\section{SWAP infidelity from a small Zeeman difference}
\label{app:swap}

\subsection{Model, conventions and result}

Two electron spins in neighbouring dots are described by the dimensionless operators $\mathbf S_j=\boldsymbol\sigma_j/2$. Their Zeeman energies are $E_1$ and $E_2$, with mean $\bar E=(E_1+E_2)/2$ and difference $D=E_1-E_2$. The term $\bar E(S_{1z}+S_{2z})$ commutes with the exchange coupling, with the difference term and with SWAP. It is removed by one rotating frame, of angular frequency $\bar E/\hbar$, common to both spins. In that frame the Hamiltonian during the pulse is
\begin{equation}
H=J\,\mathbf S_1\!\cdot\!\mathbf S_2+\frac{D}{2}\,(S_{1z}-S_{2z}),
\label{eq:H}
\end{equation}
with $J>0$ and $D$ constant. The pulse is square and lasts $t_p=\pi\hbar/J$. The gate is the evolution over this interval alone, and the target is SWAP in the common frame, up to a global phase.

The average gate fidelity $F$ is the mean of $|\langle\psi|W|\psi\rangle|^2$ over all pure two-spin states with the unitarily invariant (Haar) measure. Here $W$ is the actual gate followed by the inverse of the target. With $x=D/J$, the result to be derived is
\begin{equation}
1-F=\frac{2}{5}\left(\frac{D}{J}\right)^2+O\!\left(\frac{D^4}{J^4}\right).
\label{eq:result}
\end{equation}

Both derivations use the division of the state space by total $S_z$. On $|\!\uparrow\uparrow\rangle$ and $|\!\downarrow\downarrow\rangle$ the Hamiltonian equals $J/4$. On the antiparallel block, in the order $|\!\uparrow\downarrow\rangle,|\!\downarrow\uparrow\rangle$ and with Pauli matrices $\tau_x,\tau_y,\tau_z$, it is
\begin{equation}
H_a=-\frac{J}{4}+\frac{J}{2}\tau_x+\frac{D}{2}\tau_z .
\label{eq:block}
\end{equation}
SWAP acts as the identity on the parallel states and as $\tau_x$ on the antiparallel block.

\subsection{First derivation: closed propagator and trace formula}

\paragraph{Propagator.} Since $(\tau_x+x\tau_z)^2=1+x^2$, the exponential of Eq.~(\ref{eq:block}) closes. With
\begin{equation}
\Theta=\frac{\pi}{2}\sqrt{1+x^2},\qquad s=\frac{\sin\Theta}{\sqrt{1+x^2}},
\label{eq:theta}
\end{equation}
the antiparallel block of the gate is
\begin{equation}
U_a=e^{i\pi/4}\left[\cos\Theta-i\,s\,(\tau_x+x\tau_z)\right],
\label{eq:Ua}
\end{equation}
while each parallel state acquires the factor $e^{-i\pi/4}$. At $x=0$ the block becomes $e^{-i\pi/4}\tau_x$, so the whole gate is $e^{-i\pi/4}\,\mathrm{SWAP}$. The error operator is therefore $W=e^{i\pi/4}\,\mathrm{SWAP}\,U$. It is the identity on the parallel states. With $\tau_x\tau_z=-i\tau_y$, its antiparallel block is
\begin{equation}
W_a=s+i\cos\Theta\,\tau_x-i\,x\,s\,\tau_y .
\label{eq:Wa}
\end{equation}
The Pauli matrices are traceless, hence
\begin{equation}
\mathrm{Tr}\,W=2+2s .
\label{eq:trace}
\end{equation}

\paragraph{Average over states.} Let $d$ be the dimension of the state space and let $\Pi$ exchange two copies of it. The Haar average of $(|\psi\rangle\langle\psi|)^{\otimes2}$ commutes with $V\otimes V$ for every unitary $V$ and is supported on the symmetric subspace. That subspace is irreducible under $V\otimes V$ and has dimension $d(d+1)/2$. Schur's lemma and unit trace give
\begin{equation}
\overline{(|\psi\rangle\langle\psi|)^{\otimes 2}}=\frac{1+\Pi}{d(d+1)} .
\label{eq:haar}
\end{equation}
Multiplying by $W\otimes W^\dagger$ and taking the trace, with $\mathrm{Tr}[(W\otimes W^\dagger)\Pi]=\mathrm{Tr}(WW^\dagger)=d$, yields
\begin{equation}
F=\frac{|\mathrm{Tr}\,W|^2+d}{d(d+1)} .
\label{eq:F}
\end{equation}
For $d=4$ and the trace in Eq.~(\ref{eq:trace}),
\begin{equation}
F=\frac{(1+s)^2+1}{5},\qquad
1-F=\frac{4(1-s)-(1-s)^2}{5}.
\label{eq:closed}
\end{equation}
This expression holds for every ratio $D/J$ within the model.

\paragraph{Expansion.} Two factors enter $s$:
\begin{equation}
\sin\Theta=1-\frac{\pi^2x^4}{32}+O(x^6),\qquad
\frac{1}{\sqrt{1+x^2}}=1-\frac{x^2}{2}+\frac{3x^4}{8}+O(x^6).
\end{equation}
The excess rotation angle $\Theta-\pi/2$ is of order $x^2$ and lowers $\sin\Theta$ at order $x^4$. The term of order $x^2$ in $s$ thus comes from the tilt of the rotation axis:
\begin{equation}
1-s=\frac{x^2}{2}-\left(\frac38-\frac{\pi^2}{32}\right)x^4+O(x^6).
\end{equation}
Insertion into Eq.~(\ref{eq:closed}) gives
\begin{equation}
1-F=\frac25x^2-\frac{14-\pi^2}{40}\,x^4+O(x^6),
\label{eq:series}
\end{equation}
which is Eq.~(\ref{eq:result}) together with its first correction.

The leading term overestimates the infidelity increasingly as $D/J$ grows, and at $D/J=1$ it gives 0.40 where the closed form gives 0.31. Including the $x^4$ term brings the expansion much closer to the closed form. The curves show $1-F$ against $D/J$ for the square pulse, with its duration fixed at $t_p=\pi\hbar/J$.

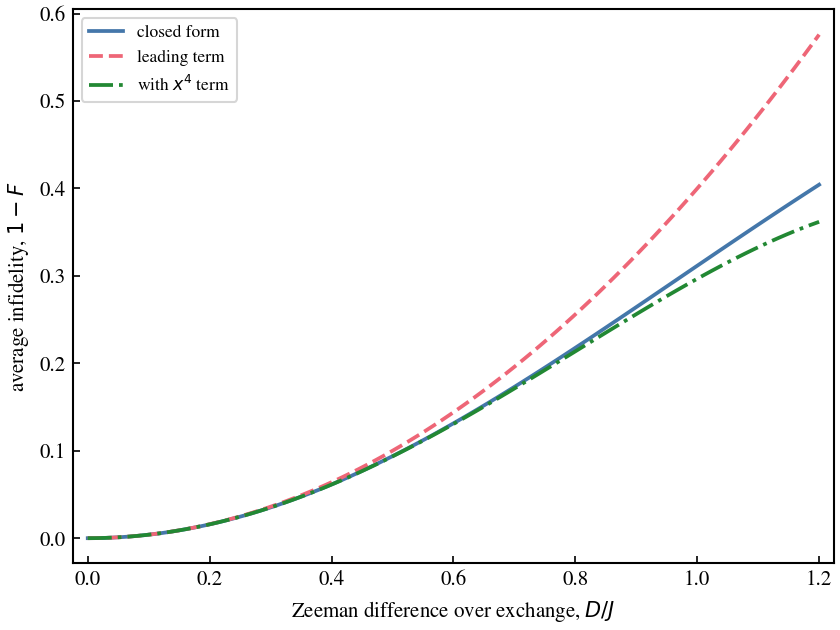

\subsection{Second derivation: error generator and its variance}

\paragraph{Generator.} The difference term is now treated as a perturbation of the pure exchange pulse. Write $U=U_0W$, where $U_0=e^{-i\pi/4}\,\mathrm{SWAP}$ is the gate at $D=0$. In the interaction picture, with $\theta=Jt/\hbar$, the perturbation on the antiparallel block is
\begin{equation}
V_I=\frac D2\,e^{i\theta\tau_x/2}\,\tau_z\,e^{-i\theta\tau_x/2}
=\frac D2\left(\tau_z\cos\theta+\tau_y\sin\theta\right),
\label{eq:VI}
\end{equation}
and it vanishes on the parallel states. The first-order generator is
\begin{equation}
K=\frac1\hbar\int_0^{t_p}V_I\,dt
=\frac{D}{2J}\int_0^{\pi}\left(\tau_z\cos\theta+\tau_y\sin\theta\right)d\theta
=x\,\tau_y .
\label{eq:K}
\end{equation}
The component along $\tau_z$ averages to zero over the half turn, and the component along $\tau_y$ accumulates.

\paragraph{Infidelity of one state.} The Dyson series has the form $W=1-iK-Q+O(x^3)$, with $Q$ of order $x^2$. Unitarity at that order requires $Q+Q^\dagger=K^2$, so $\mathrm{Re}\langle Q\rangle=\langle K^2\rangle/2$. Hence
\begin{equation}
1-|\langle\psi|W|\psi\rangle|^2
=\langle K^2\rangle-\langle K\rangle^2+O(x^3).
\label{eq:var}
\end{equation}
The infidelity of each input state is the variance of $K$ in that state, and $Q$ need not be evaluated.

\paragraph{Average over states.} The eigenvalues of $K$ on the full space are $x,-x,0,0$. Let $c_1,\dots,c_4$ be the amplitudes of $\psi$ in the eigenbasis and $p_i=|c_i|^2$. The variance is
\begin{equation}
\langle K^2\rangle-\langle K\rangle^2=x^2\left[p_1+p_2-(p_1-p_2)^2\right].
\label{eq:pop}
\end{equation}
Three moments are needed: $\overline{p_i}$, $a=\overline{p_i^2}$ and $b=\overline{p_ip_j}$ for $i\neq j$. Symmetry and normalisation give $\overline{p_i}=1/4$. Invariance of the measure under $c_1\to(c_1+c_2)/\sqrt2$, completed to a unitary, gives
\begin{equation}
a=\frac14\,\overline{|c_1+c_2|^4}=\frac14\,(2a+4b),
\end{equation}
where terms with a net relative phase of $c_1$ and $c_2$ average to zero. Thus $a=2b$. The square of $\sum_ip_i=1$ gives $4a+12b=1$, so $b=1/20$ and $a=1/10$. The average of Eq.~(\ref{eq:pop}) is
\begin{equation}
x^2\left[\frac12-(2a-2b)\right]=x^2\left[\frac12-\frac1{10}\right]=\frac25\,x^2 .
\label{eq:second}
\end{equation}

\paragraph{Order of the remainder.} Relabelling the spins changes $D$ to $-D$ and leaves the exchange term, SWAP and the Haar measure unchanged. $F$ is therefore even in $x$. It is also analytic in $x$, because $H$ is a finite matrix linear in $D$ and the pulse time is finite. The cubic term vanishes, and Eq.~(\ref{eq:result}) follows again.

\subsection{Values for a Si/SiGe pair}

Consider a model pair of dots in natural Si/SiGe whose Zeeman difference is the longitudinal Overhauser difference, constant during a pulse. The given values are $D/h=$ 100\,kHz and $J/h=$ 10\,MHz. The pulse lasts 50\,ns and the ratio $D/J$ is 0.0100. The leading term of Eq.~(\ref{eq:result}) is 40.0000 parts per million, and the closed form in Eq.~(\ref{eq:closed}) gives 39.9990 parts per million.

The average differs from the error of a particular input. For $|\!\uparrow\downarrow\rangle$ one has $\langle\tau_y\rangle=0$, so Eq.~(\ref{eq:var}) gives an infidelity $x^2$ to leading order. The propagator in Eq.~(\ref{eq:Ua}) gives $1-s^2$, which is 100 parts per million here. A variance cannot exceed the square of half the spread of the eigenvalues, which is $x^2$ for $K$. This input therefore attains the largest leading-order infidelity.

If $D$ instead varies from pulse to pulse with zero mean and finite fourth moment, Eq.~(\ref{eq:result}) can be averaged over $D$. The difference between $1-F$ and $2x^2/5$, divided by $x^4$, is bounded for all $x$: it is continuous away from zero, finite as $x\to0$ by Eq.~(\ref{eq:series}), and vanishes as $|x|\to\infty$ because $0\le1-F\le1$. Hence
\begin{equation}
\overline{1-F}=\frac25\,\frac{\overline{D^2}}{J^2}
+O\!\left(\frac{\overline{D^4}}{J^4}\right).
\end{equation}
For a Gaussian distribution whose root-mean-square value of $D/h$ is 100\,kHz, integration of the closed form gives a mean infidelity of 40.0 parts per million.

\subsection{What each route assumes}

Both routes assume the two-spin Hamiltonian in Eq.~(\ref{eq:H}), a pulse area of $\pi\hbar$, a constant $D$ during the pulse, a common rotating frame and a Haar average over pure states. Neither includes leakage, relaxation or noise in $J$.

The first route also assumes that $J$ is constant, since it exponentiates one fixed matrix. It needs no small parameter until Eq.~(\ref{eq:closed}) is expanded, and it supplies the coefficient of $x^4$.

The second route assumes from the start that the accumulated phase $Dt_p/\hbar=\pi x$ is small. It uses neither the closed propagator nor the trace formula. It does not need a constant $J$ either: exchange terms at different times commute, so Eq.~(\ref{eq:VI}) remains valid with $\theta(t)=\hbar^{-1}\int_0^tJ(t')\,dt'$. For a pulse of duration $T$ with $\theta(T)=\pi$ and $|D|T/\hbar\ll1$, the eigenvalues of $K$ on the antiparallel block are $\pm\kappa$, with
\begin{equation}
\kappa=\frac{|D|}{2\hbar}\left|\int_0^{T}e^{i\theta(t)}\,dt\right| ,
\qquad
1-F\simeq\frac25\,\kappa^2 .
\label{eq:shape}
\end{equation}
For the square pulse the integral has modulus $2\hbar/J$, so $\kappa=|D|/J$ and Eq.~(\ref{eq:shape}) reduces to Eq.~(\ref{eq:result}).